# Correlated double sampling of one-pole white noise: limits and scaling

## Model and conventions

- The first sample, at time $0$, reads the reset level of a pixel. The second, at time $T$, reads the signal level. The output is $D=v(T)-v(0)$.
- White noise $n(t)$ has zero mean and one-sided density $S_0$ in $\mathrm{V^2/Hz}=\mathrm{V^2\,s}$, so $\langle n(t)n(t')\rangle=\tfrac12 S_0\,\delta(t-t')$.
- It passes a one-pole filter of unit dc gain, with impulse response $h(t)=e^{-t/\tau}/\tau$ for $t>0$.
- The filter has run since $t\to-\infty$ and is not reset between the samples. The noise at its output is therefore stationary.
- Notation: $x=T/\tau$; $s^2$ is the noise variance of one sample; $\sigma_D^2$ is that of $D$.

One sample has

$$s^2=\int_0^\infty\frac{S_0\,df}{1+(2\pi f\tau)^2}=\frac{S_0}{4\tau}.$$

## Variance of the difference

Split the noise by its time of arrival.

**Fresh noise**, arriving between the samples, enters the second sample alone:

$$\frac{S_0}{2}\int_0^T h(u)^2\,du=s^2\left(1-e^{-2x}\right).$$

**Old noise**, arriving before the first sample, enters both. What survives is its decay during $T$:

$$\frac{S_0}{2}\int_0^\infty\left[h(u)-h(u+T)\right]^2du=s^2\left(1-e^{-x}\right)^2.$$

The two parts are uncorrelated, so their variances add. Taking out the factor $1-e^{-x}$ leaves $(1+e^{-x})+(1-e^{-x})=2$:

$$\boxed{\sigma_D^2=2s^2\left(1-e^{-T/\tau}\right)=\frac{S_0}{2\tau}\left(1-e^{-T/\tau}\right)}$$

## Dimensional analysis

The four quantities $\sigma_D^2$, $S_0$, $T$, $\tau$ carry two independent dimensions, voltage and time. Two groups remain:

$$\frac{\sigma_D^2\,\tau}{S_0}=g(x),\qquad g(x)=\tfrac12\left(1-e^{-x}\right).$$

The form of $g$ comes from the derivation above. Dimensions alone fix two scalings:

- $\sigma_D^2\propto S_0$ at fixed times, hence $\sigma_D\propto\sqrt{S_0}$ for small and large $S_0$ alike, with no correction.
- Stretching $T$ and $\tau$ together by $\lambda$ divides $\sigma_D^2$ by $\lambda$.

The local exponents at fixed $S_0$ are

$$p_T=\frac{\partial\ln\sigma_D^2}{\partial\ln T}=\frac{x}{e^x-1},\qquad p_\tau=\frac{\partial\ln\sigma_D^2}{\partial\ln\tau}=-1-\frac{x}{e^x-1}.$$

Their sum is $-1$, as the second scaling demands.

## Regimes of $T$ and $\tau$

**Short interval or slow filter, $x\ll1$.** Expand the exponential:

$$\sigma_D^2=2s^2x\left(1-\frac x2+\frac{x^2}{6}-\dots\right)=\frac{S_0T}{2\tau^2}\left(1-\frac{T}{2\tau}+\dots\right).$$

- The leading term is fresh noise; old noise enters at order $x^2$.
- The rms value is $\sigma_D=s\sqrt{2x}\,(1-x/4+\dots)$.
- State what is held fixed: $\sigma_D^2\propto1/\tau$ at fixed $s$, but $\propto1/\tau^2$ at fixed $S_0$, because $s^2$ itself falls as $1/\tau$.

**Long interval or fast filter, $x\gg1$.**

$$\sigma_D^2=2s^2\left(1-e^{-x}\right)\to2s^2=\frac{S_0}{2\tau},\qquad \sigma_D=\sqrt2\,s\left(1-\tfrac12e^{-x}-\dots\right).$$

- The samples become uncorrelated and their variances add.
- The correction is exponentially small in $T/\tau$, not a power of it.
- At fixed $S_0$, $\sigma_D^2$ grows as $1/\tau$ when $\tau\to0$.

## Crossovers

1. **Asymptotes meet** where $2s^2x=2s^2$, at $x=1$. There $\sigma_D^2/(2s^2)=1-1/e=$ 0.632.
2. **Difference as noisy as one sample:** $\sigma_D^2=s^2$ at $x=\ln2$. For $T<\tau\ln2$ subtraction lowers this noise; for $T>\tau\ln2$ it raises it.
3. **Exponent halfway:** $p_T=\tfrac12$ where $e^x=1+2x$, at $x=$ 1.26.
4. **Edges for a relative tolerance $\varepsilon$.** From $0<1-e^{-y}<y$, integration from $0$ to $x$ gives $0<x-(1-e^{-x})<x^2/2$. The linear law is then within $\varepsilon$ of itself for $x\le2\varepsilon$. The plateau is reached within $\varepsilon$ for $x\ge\ln(1/\varepsilon)$.

$x=T/\tau$ is varied on a logarithmic axis, and the plotted ratio $\sigma_D^2/s^2$ depends on no other parameter. The full result follows the linear law at small $x$ and bends over to the plateau around $x=1$, where the two asymptotes meet. It crosses the level of one sample slightly earlier, at $x=\ln2$.

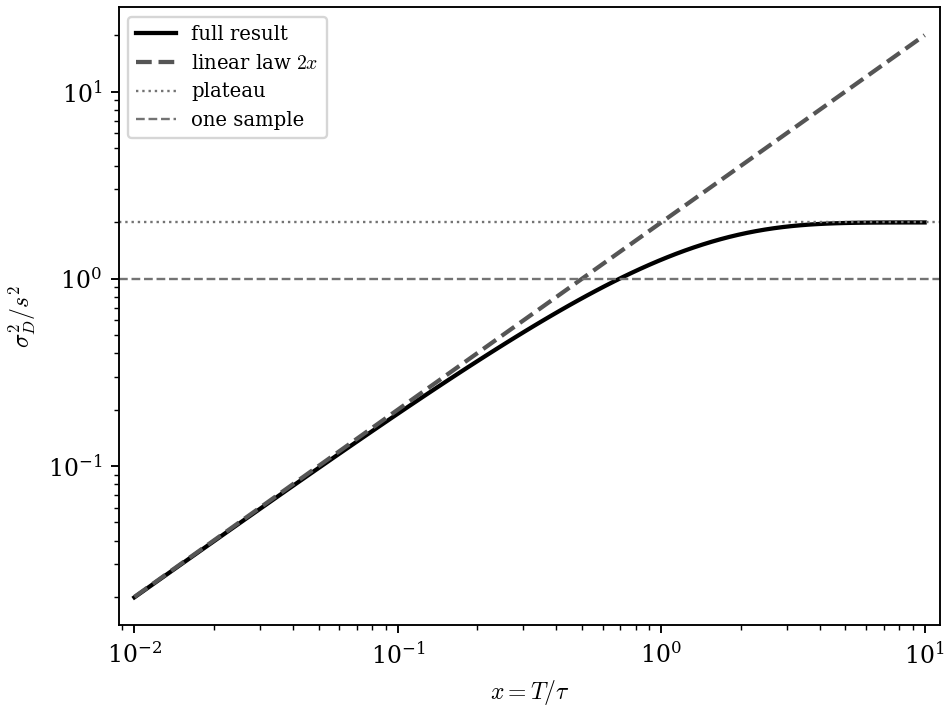

## Noise referred to the signal

Let a signal step $A$ enter the same filter immediately after the first sample, on a settled, constant reset level. The reset level cancels, and the mean output is $A(1-e^{-x})$. Dividing $\sigma_D$ by this gain refers the noise to the step:

$$\sigma_{\rm in}^2=\frac{\sigma_D^2}{(1-e^{-x})^2}=\frac{S_0}{2\tau\,(1-e^{-x})}=\frac{S_0}{2T}\,\frac{x}{1-e^{-x}}.$$

The limits are

$$\sigma_{\rm in}^2=\frac{S_0}{2T}\left(1+\frac x2+\frac{x^2}{12}+\dots\right)\quad(x\ll1),$$

$$\sigma_{\rm in}^2=\frac{S_0}{2\tau}\left(1+e^{-x}+\dots\right)\quad(x\gg1).$$

- As $T\to0$ at fixed $\tau$, $\sigma_D$ vanishes but $\sigma_{\rm in}$ diverges: the signal is lost faster than the noise.
- The derivative of $x/(1-e^{-x})$ has the sign of $e^x-1-x>0$. At fixed $T$ and $S_0$, a slower filter therefore lowers $\sigma_{\rm in}^2$ towards the floor $S_0/(2T)$.
- The two leading laws cross at $x=1$ again.

## Numbers for a high-speed sensor

Take $T=$ 100 ns, $\tau=$ 30 ns and an assumed density $S_0=$ 4 × 10⁻¹⁶ $\mathrm{V^2\,s}$. The voltages below are those of this model.

- $x=$ 3.33, and the correlation left between the samples is $e^{-x}=$ 0.0357.
- Single sample: $s=$ 0.0577 mV.
- Difference: $\sigma_D^2/s^2=$ 1.929, so $\sigma_D=$ 0.0802 mV.
- Referred to the step: $\sigma_{\rm in}=$ 0.0831 mV, against a floor of 0.0447 mV.
- Exponents: $p_T=$ 0.123, $p_\tau=$ −1.12.

With tolerance $\varepsilon=$ 0.05, the linear law holds up to $T=$ 3 ns and the plateau starts at $T=$ 89.9 ns. The sensor lies on the plateau.

Values at the same $\tau$ and $S_0$:

| Point | $T$ (ns) | $\sigma_D$ (mV) | $\sigma_{\rm in}$ (mV) |
|---|---|---|---|
| $x=2\varepsilon$ | 3 | 0.0252 | 0.265 |
| $x=\ln2$ | 20.8 | 0.0577 | 0.115 |
| $x=1$ | 30 | 0.0649 | 0.103 |
| sensor | 100 | 0.0802 | 0.0831 |

**Doubling one time at fixed $S_0$:**

- $T\to2T$ multiplies $\sigma_D^2$ by $(1-e^{-2x})/(1-e^{-x})=1+e^{-x}=$ 1.04, and $\sigma_{\rm in}^2$ by the inverse, 0.966.
- $\tau\to2\tau$ multiplies $\sigma_{\rm in}^2$ by $\tfrac12(1+e^{-x/2})=$ 0.594. The settled fraction of the step falls from 0.964 to 0.811.

At this working point, doubling the filter time constant lowers the referred noise more than doubling the sampling interval does.